In a quantum Hall bar, every electron leaving one contact arrives at the next one along the edge. A small four-arm cross in a moderate field only leans that way: many electrons turn left, but some go straight and a few turn right. Suppose you want the straight transmission $T_{13}$, from terminal 3 (right) to terminal 1 (left), by inverting measured resistances. With perfect data, any terminal may serve as ground. With noisy data, the best choice depends on how close the cross is to the Hall limit.

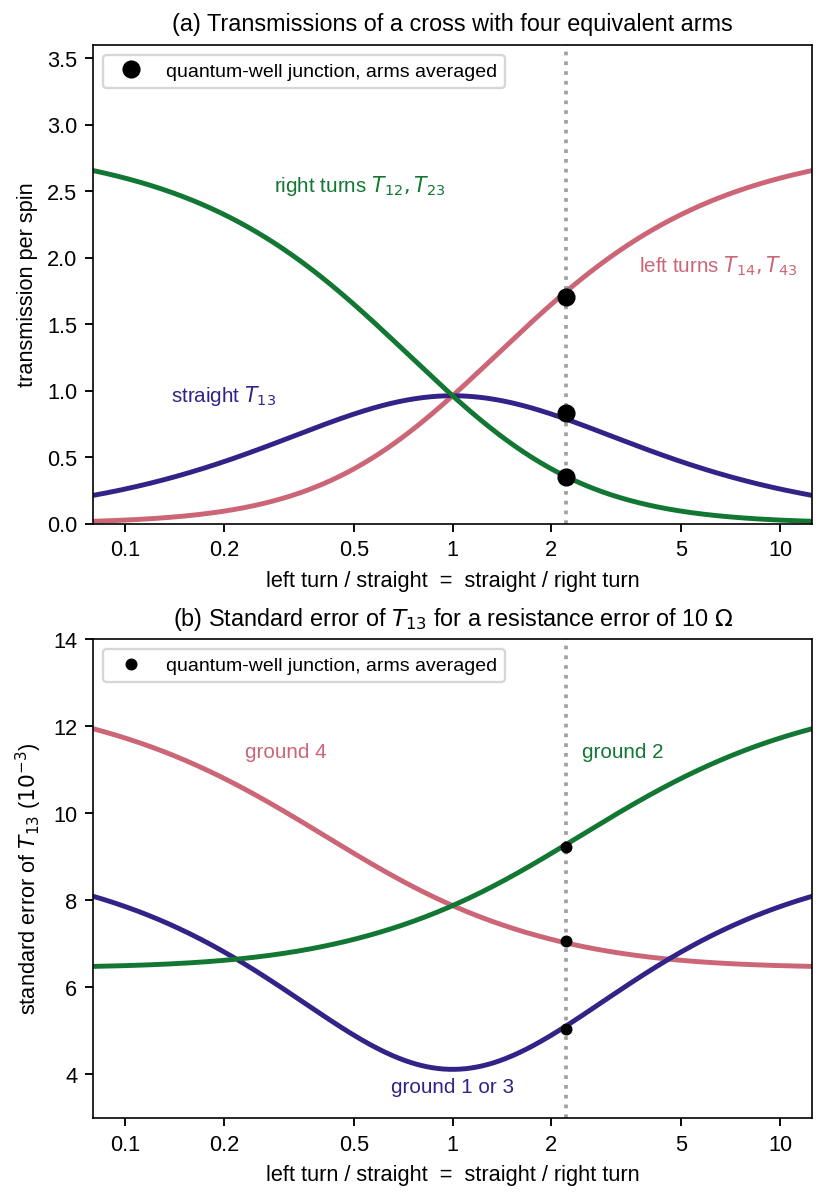

The curves describe a model cross with four equivalent arms and a fixed total transmission $S$ out of each. The dots are arm averages for a simulated quantum-well junction at 1 T. Every resistance entry carries an independent error of 10 Ω.

What carries over from one regime to the other is the error rule. The error of $T_{13}$ is proportional to the product of two root-sums-of-squares, one over row 1 and one over column 3 of the conductance matrix, with the grounded terminal's entries left out. A good ground therefore removes large entries. What changes is which entries are large.

| Grounded terminal | All exits equal | Left turns only |
|---|---:|---:|
| 1 or 3 | $0.64\,S^2$ | $1.41\,S^2$ |
| 4 | $1.22\,S^2$ | $1.00\,S^2$ |
| 2 | $1.22\,S^2$ | $2.00\,S^2$ |

(Errors share a common prefactor.)

**Ground 1 or 3** wins around the middle of panel (b). With equal exits, the diagonal element $S$ is three times any single transmission, and grounding an end of the wanted path deletes it from one of the two sums. The simulated junction still belongs here, despite its strong left turns. Compare the lowest two dots: squaring their ratio gives about 2, so grounding terminal 4 instead would take roughly twice as many repeated readings for the same precision.

**Ground 4** wins towards the Hall limit on the right. There a left turn becomes as large as the diagonal element. Terminal 4 takes part in two of them, $T_{14}$ in row 1 and $T_{43}$ in column 3, so grounding it lightens both sums. Grounding 1 or 3 leaves one sum with two large entries.

**Ground 2** wins at the far left, where right turns dominate. It is the choice for strong turning in the opposite sense.

To see how Hall-like the cross must be before terminal 4 takes over, find the right-hand crossing of the blue and salmon curves in panel (b) and carry its horizontal position up to panel (a). The salmon curve there, divided by the sum of all three, gives nearly 80% left turns. A clear preference for one direction is not enough to change the ground; in this family of crosses, about four electrons in five of those transmitted must take the same turn.